# Appendix: Current-independent limit of transient Peltier cooling from an isothermal start

## A.1 Premises

A thermoelectric leg extends along $x\ge 0$, with its cold end at $x=0$. Its absolute temperature is $T(x,t)$, and the cold-end temperature is $T_c(t)=T(0,t)$. The premises are as follows.

1. Transport is one-dimensional, local and linear, and no heat crosses the sides. The Seebeck coefficient $S$, the resistivity $\rho$, the thermal conductivity $k$ at zero current and the heat capacity per unit volume $C$ are constants.
2. The leg is long: it is treated as semi-infinite, with a temperature that stays bounded as $x\to\infty$. Section A.5 bounds the effect of a finite length.
3. The cold end is massless and unloaded. Its electrode has no heat capacity, no electrical or contact resistance and zero Seebeck coefficient, and it receives no heat from outside.
4. The leg has the uniform temperature $T_0$ at $t=0$, when the current density steps from zero to a constant value $J$, counted positive along $+x$. The direction is chosen so that $SJ>0$, which covers both p-type and n-type legs.

The quantity sought is the depression $\theta(t)=T_0-T_c(t)$, which is positive for cooling. We use the abbreviations

$$
Z=\frac{S^2}{\rho k},\qquad z=ZT_0,\qquad a=\frac{k}{C},\qquad g=\frac{\rho J^2}{C},\qquad b=\frac{SJ}{\sqrt{kC}} .
$$

Here $Z$ is the figure of merit, $a$ the thermal diffusivity and $g$ the rate of Joule warming. The ratio $g/b^2=1/Z$ does not contain the current.

## A.2 Equation for the cold-end temperature

By premise 1, the heat flux $q$ and the electric field $\mathcal E$ obey the linear thermoelectric relations, with the Peltier coefficient equal to $ST$ by the Kelvin relation:

$$
q=STJ-k\,\partial_xT,\qquad \mathcal E=\rho J+S\,\partial_xT .
$$

Conservation of energy requires $C\,\partial_tT=-\partial_xq+J\mathcal E$. Since $S$ and $J$ are uniform, the term $-SJ\,\partial_xT$ from the flux cancels the term $+SJ\,\partial_xT$ from the electrical work. This leaves

$$
C\,\partial_tT=k\,\partial_x^2T+\rho J^2 . \tag{A1}
$$

By premise 3, the electrode neither stores nor supplies heat, so $q(0,t)=0$. Conduction toward the cold end therefore balances the Peltier flux away from it:

$$
k\,\partial_xT\big|_{x=0}=SJ\,T_c(t). \tag{A2}
$$

The uniform source is removed by writing $T=T_0+gt+w$. Then $\partial_tw=a\,\partial_x^2w$, with $w(x,0)=0$. Denote the Laplace transform in time by a hat and its variable by $p$. The transformed equation is $p\hat w=a\,\partial_x^2\hat w$, and its bounded solution is

$$
\hat w(x,p)=\hat w(0,p)\,e^{-x\sqrt{p/a}} .
$$

Inserting this in (A2), and using $k/\sqrt a=\sqrt{kC}$, gives $\hat w(0,p)=-b\,\hat T_c/\sqrt p$. Adding the transform of $T_0+gt$ yields

$$
\hat T_c=\frac{T_0}{p}+\frac{g}{p^2}-\frac{b}{\sqrt p}\,\hat T_c . \tag{A3}
$$

The function $1/\sqrt p$ is the transform of $1/\sqrt{\pi t}$. By the convolution theorem, (A3) is therefore equivalent to

$$
\theta(t)=\frac{b}{\sqrt\pi}\int_0^t\frac{T_c(t')}{\sqrt{t-t'}}\,dt'-gt . \tag{A4}
$$

The first term is the accumulated Peltier cooling, and the second is the Joule warming.

## A.3 Small excursions

For $|\theta|\ll T_0$ we replace $T_c$ by $T_0$ under the integral in (A4); Section A.4 derives the error of this step. Since $\int_0^t(t-t')^{-1/2}dt'=2\sqrt t$, the depression in this approximation is

$$
\theta_1(t)=2SJT_0\sqrt{\frac{t}{\pi kC}}-\frac{\rho J^2t}{C}. \tag{A5}
$$

This is a quadratic in $\sqrt t$. Completing the square gives

$$
\theta_1(t)=\frac{b^2T_0^2}{\pi g}-g\left(\sqrt t-\frac{bT_0}{\sqrt\pi\,g}\right)^2 .
$$

The maximum is reached when the bracket vanishes. With $b^2/g=Z$, its height and time are

$$
\boxed{\;\theta_*=\frac{ZT_0^2}{\pi},\qquad t_*=\frac{S^2T_0^2\,C}{\pi k\rho^2J^2}\;} \tag{A6}
$$

In these units (A5) reads

$$
\frac{\theta_1}{\theta_*}=2\sqrt{\frac{t}{t_*}}-\frac{t}{t_*} .
$$

At the peak the Peltier term equals $2\theta_*$, and the Joule term takes back half of it. The depression returns to zero at $t=4t_*$.

The current drops out of $\theta_*$ because both terms of (A5) depend on $J$, $t$ and $C$ through the single combination $J^2t/C$. Doubling the current runs through the same temperatures in a quarter of the time. A larger heat capacity likewise stretches the pulse without changing its depth.

## A.4 Excursions of any size

### Solution

We now keep the actual cold-end temperature in the Peltier term. Solving (A3) for $\hat T_c$ gives

$$
\hat T_c=\left(T_0+\frac gp\right)\frac{1}{\sqrt p\,(\sqrt p+b)} . \tag{A7}
$$

Define the reduced variable $\tau=b\sqrt t$ and the function

$$
E(\tau)=e^{\tau^2}\operatorname{erfc}\tau=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2\tau u}\,du .
$$

Differentiating the first form gives $E'=2\tau E-2/\sqrt\pi$, with $E(0)=1$. The second form shows that $E''>0$, and that $E'\to0$ as $\tau\to\infty$.

The last factor of (A7) is the Laplace transform of $E(b\sqrt t)$, and division by $p$ corresponds to integration over time. The differential equation for $E$ supplies that integral:

$$
g\int_0^tE\big(b\sqrt{t'}\big)\,dt'=\frac{g}{b^2}\int_0^\tau2\sigma E(\sigma)\,d\sigma=\frac1Z\left[E(\tau)-1+\frac{2\tau}{\sqrt\pi}\right].
$$

The cold-end temperature is $T_0E(\tau)$ plus this expression. Subtracting it from $T_0$ gives

$$
Z\theta=(1+z)\,\big[1-E(\tau)\big]-\frac{2\tau}{\sqrt\pi}. \tag{A8}
$$

### The peak

Because $E''>0$, the depression is strictly concave in $\tau$. Its slope $d\theta/d\tau$ starts at $2T_0/\sqrt\pi>0$ and tends to $-2/(\sqrt\pi Z)<0$. It therefore has a single maximum, at some $\tau_m$. Setting the derivative of (A8) to zero gives $(1+z)E'(\tau_m)=-2/\sqrt\pi$, that is,

$$
\sqrt\pi\,\tau_m\,E(\tau_m)=\frac{z}{1+z}. \tag{A9}
$$

The root depends on $z$ alone. The peak depression $\theta_m$, which is (A8) evaluated at $\tau_m$, is thus fixed by $Z$ and $T_0$ and is independent of the current for excursions of any size. It occurs at

$$
t_m=\frac{\tau_m^2}{b^2}=\frac{kC\,\tau_m^2}{S^2J^2}. \tag{A10}
$$

### Upper bound

Substituting $T_c=T_0-\theta$ in (A4) gives the error of the small-excursion form:

$$
\theta(t)=\theta_1(t)-\frac{b}{\sqrt\pi}\int_0^t\frac{\theta(t')}{\sqrt{t-t'}}\,dt' .
$$

The depression rises from zero up to $t_m$, so the integral is positive at $t=t_m$. Hence

$$
\theta_m<\theta_1(t_m)\le\frac{ZT_0^2}{\pi}. \tag{A11}
$$

Under premises 1–4, no current step of any amplitude cools the end by as much as $ZT_0^2/\pi$.

### Approach to the bound

The differential equation for $E$ generates the series

$$
E=1-\frac{2\tau}{\sqrt\pi}+\tau^2-\frac{4\tau^3}{3\sqrt\pi}+O(\tau^4).
$$

For small $z$, (A9) becomes $\sqrt\pi\,\tau_m-2\tau_m^2=z-z^2+O(z^3)$, whose solution is

$$
\tau_m=\frac{z}{\sqrt\pi}\left[1-\left(1-\frac2\pi\right)z+O(z^2)\right].
$$

For $\tau$ of order $z$, (A8) expands as

$$
Z\theta=\frac{z^2}{\pi}-\left(\tau-\frac{z}{\sqrt\pi}\right)^2-z\tau^2+\frac{4\tau^3}{3\sqrt\pi}+O(z^4).
$$

At $\tau_m$ the squared bracket is of order $z^4$, and the next two terms contribute $-z^3/\pi+4z^3/(3\pi^2)$. Since $b^2t_*=z^2/\pi$, we obtain

$$
\frac{\theta_m}{\theta_*}=1-\left(1-\frac{4}{3\pi}\right)z+O(z^2),\qquad
\frac{t_m}{t_*}=1-2\left(1-\frac2\pi\right)z+O(z^2). \tag{A12}
$$

The results (A6) are therefore the leading terms for $z\to0$, with relative errors of order $z$. This is the same limit as that of small excursions, because $\theta_*/T_0=z/\pi$.

## A.5 What makes a leg long

Consider a leg of length $L$ whose far end is held at $T_0$. Let $d(x,t)$ be its temperature minus that of the semi-infinite leg. This difference starts from zero, obeys the source-free heat equation and satisfies $-k\,\partial_xd+SJ\,d=0$ at $x=0$.

Since $SJ>0$, the comparison principle for the heat equation holds with this boundary condition. Applied first to the semi-infinite leg, with $0$ as a subsolution and $T_0+gt$ as a supersolution, it gives $0\le T\le T_0+gt$. Up to any chosen time $t$, the value of $|d|$ at $x=L$ is then at most $M=T_0+gt$.

For $0<t'\le t$, take the comparison function

$$
v(x,t')=M\left[\operatorname{erfc}\frac{L-x}{2\sqrt{at'}}+\operatorname{erfc}\frac{L+x}{2\sqrt{at'}}\right].
$$

It solves the source-free heat equation, is positive, has zero slope at $x=0$ and is at least $M$ at $x=L$. It therefore bounds both $d$ and $-d$, and at the cold end

$$
|d(0,t)|\le2\,(T_0+gt)\operatorname{erfc}\frac{L}{2\sqrt{at}}. \tag{A13}
$$

A leg is long when $L$ is large compared with the diffusion length $\sqrt{at}$. At $t_*$ this length is $ST_0/(\sqrt\pi\,\rho J)$, so a given leg meets premise 2 at the peak once the current is large enough.

## A.6 Numerical illustration: holding a laser wavelength

A model leg stands in for a Mg₃Sb₂-based leg that is pulsed to hold a laser on its target wavelength. All its parameters are assumed round values, and the results belong to the model:

- $|S|$ = 0.2 mV/K
- $\rho$ = 2 × 10⁻⁵ Ω m
- $k$ = 1 W/(m K)
- $C$ = 1.5 × 10⁶ J/(m³ K)
- $L$ = 2 mm

The starting temperature is $T_0$ = 300 K. The model laser follows $T_c$ and, in keeping with premise 3, adds neither heat capacity nor heat load. Its wavelength rises with temperature at an assumed rate $\beta$ = 0.1 nm/K.

These inputs give $z$ = 0.600. The limit (A6) is $\theta_*$ = 57.3 K, equivalent to a wavelength shift of 5.73 nm. Since $\theta_*/T_0$ = 0.19, we also evaluate the solution for excursions of any size. The root of (A9) is $\tau_m$ = 0.284, and (A8) gives $\theta_m$ = 43.2 K, which is 25% below the limit. A current step can thus bring the laser to its target if the wavelength at $T_0$ is too long by at most $\beta\theta_m$ = 4.32 nm.

The full depression (A8) peaks lower and earlier than the small-excursion form (A5), reaching 43.2 K at $t/t_*$ = 0.70, whereas (A5) touches the limit of 57.3 K at $t=t_*$. Both are plotted against $t/t_*$ for the model leg, with $z$ = 0.600 and $T_0$ = 300 K. The current enters only through $t_*\propto 1/J^2$, so the same two curves hold for every current at which the leg is long.

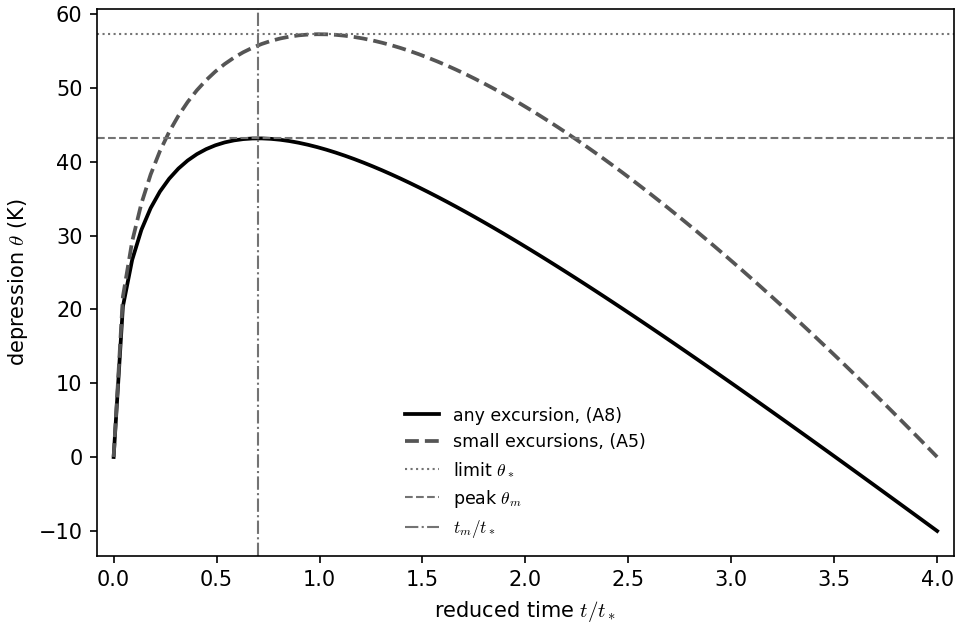

Let the target be the wavelength reached at the peak, with a tolerance $\delta\lambda$ = 0.05 nm. The laser is within tolerance while $\theta\ge\theta_m-\delta\lambda/\beta$. By concavity this holds on a single interval, whose ends follow from (A8) as $\tau_-$ = 0.250 and $\tau_+$ = 0.318. The hold time is

$$
\Delta t=\frac{kC}{S^2J^2}\left(\tau_+^2-\tau_-^2\right).
$$

| Current density (A/cm²) | $t_*$ (ms) | $t_m$ (ms) | $\theta_m$ (K) | $\Delta t$ (ms) |
|---|---|---|---|---|
| 500 | 172 | 121 | 43.2 | 57.7 |
| 1000 | 43.0 | 30.2 | 43.2 | 14.4 |
| 2000 | 10.7 | 7.54 | 43.2 | 3.60 |

Because $\sqrt{at}=k\tau/(SJ)$ and $gt=\tau^2/Z$, the bound (A13) grows with $\tau$ and falls with increasing current. Over the three hold intervals it is largest at $\tau_+$ for the lowest current. There it limits the effect of the finite length to 0.0060 K, less than a tenth of the temperature tolerance $\delta\lambda/\beta$ = 0.50 K.

Each doubling of the current brings the model laser to its target four times sooner and holds it there for a quarter of the time, while the largest offset that can be corrected stays at 4.32 nm.